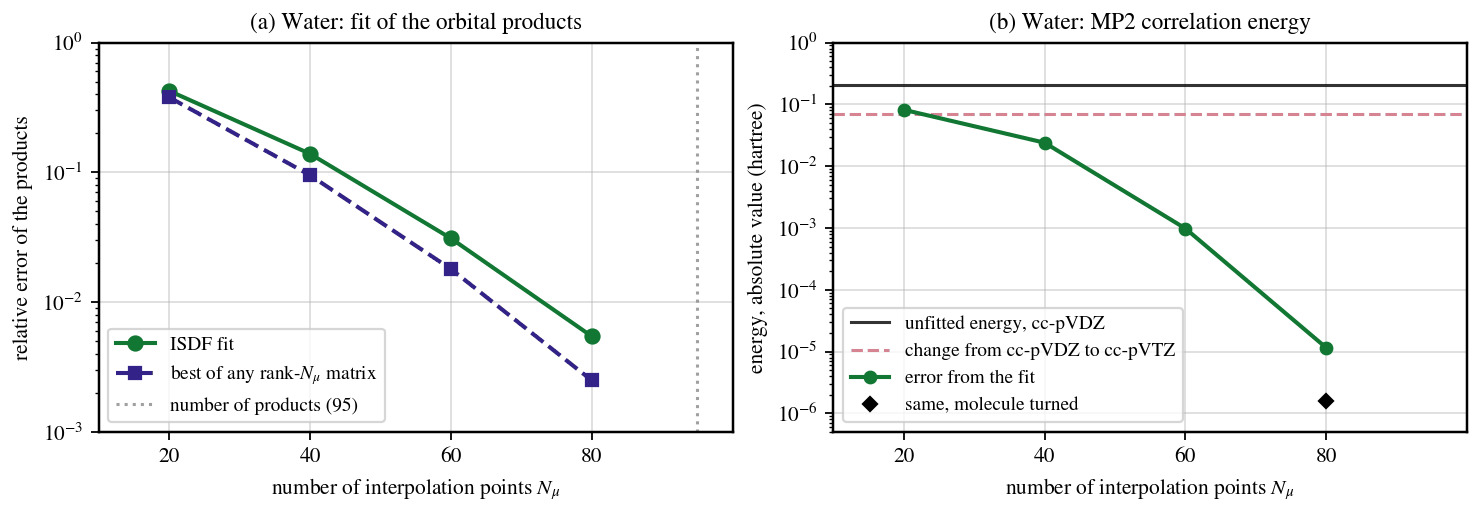

An approximation inside a calculation is good enough when its error is small beside the other errors that remain, and small beside the energies one wants to resolve. The right panel of the figure lets us apply both tests to a water molecule.

The black line marks the size of the correlation energy, the part of the energy that a Hartree–Fock calculation misses because it treats each electron in the average field of the others. Here it is estimated by second-order perturbation theory (MP2), with orbitals built from a small set of functions called cc-pVDZ. The calculation needs the Coulomb repulsion between products of orbitals, one occupied and one empty. Water has 95 such products in this basis. Interpolative separable density fitting (ISDF) rebuilds them all from their values at $N_\mu$ chosen points in space. The green curve shows how far this shifts the energy.

The first yardstick is the pink dashed line: the change in the MP2 energy when the small basis is replaced by the larger cc-pVTZ. Still larger sets would lower the energy further, so the small basis is in error by more than this line shows. Wherever the green curve runs below the line, the fit is therefore the smaller error, and the gap widens quickly. At 60 points the fit error is about 0.001 hartree, while the dashed line lies near 0.07 hartree, so

$$\frac{0.07}{0.001}\approx 70 .$$

Going on from 60 to 80 points can therefore improve the energy by only about 0.001 hartree. Changing the basis moves it seventy times as far. If the aim is the correlation energy itself, the effort now belongs in the basis.

The second yardstick is not drawn, but it is easily placed on the axis. Chemistry depends on energy differences, and a natural unit for these is the thermal energy $k_BT$, where $k_B$ is Boltzmann's constant and $T$ the temperature. At room temperature it is about 0.001 hartree. Put a pencil across the panel at this height: it meets the green curve at 60 points. An error that was negligible beside the basis change is as large as the thermal energy. This matters because much of the basis error may cancel when two similar structures are compared in the same basis, whereas the fit error need not cancel.

The black diamond shows why. It belongs to the same molecule, merely turned relative to the grid from which the points are taken. The exact energy cannot depend on this rotation, yet the diamond and the green point at $N_\mu=80$ are clearly apart, because turning the molecule changes which points are selected. The error at 80 points is thus known only as a size, roughly $10^{-5}$ hartree or less for most purposes of estimation. That is enough: it is about a hundredth of $k_BT$, and thousands of times smaller than the basis change.

Could we have set this scale from the left panel, which shows the error of the products themselves? Compare the two ends of its green curve with the energy errors, each divided by the correlation energy of 0.2 hartree:

| $N_\mu$ | error of the products | error of the energy |
|---|---|---|
| 20 | about 40% | $0.08/0.2 = 40\%$ |
| 80 | about 0.5% | $10^{-5}/0.2 = 0.005\%$ |

The two agree at 20 points and differ by a factor of a hundred at 80. The left panel counts errors in the products all over the grid. The energy weights them by the Coulomb interaction and by the orbital energies, and contributions of opposite sign can cancel. A tolerance for the energy has to be tested on the energy.

For this molecule, then, the fit error is a large part of the correlation energy at 20 points, minor beside the basis but still thermally relevant at 60, and negligible on both scales at 80. The price of that last step can be read in the left panel, from the distance between 80 and the dotted line: hardly any compression is left. Water serves here to show the size of the errors; a saving has to come from larger systems, where the number of products grows faster than the number of points needed.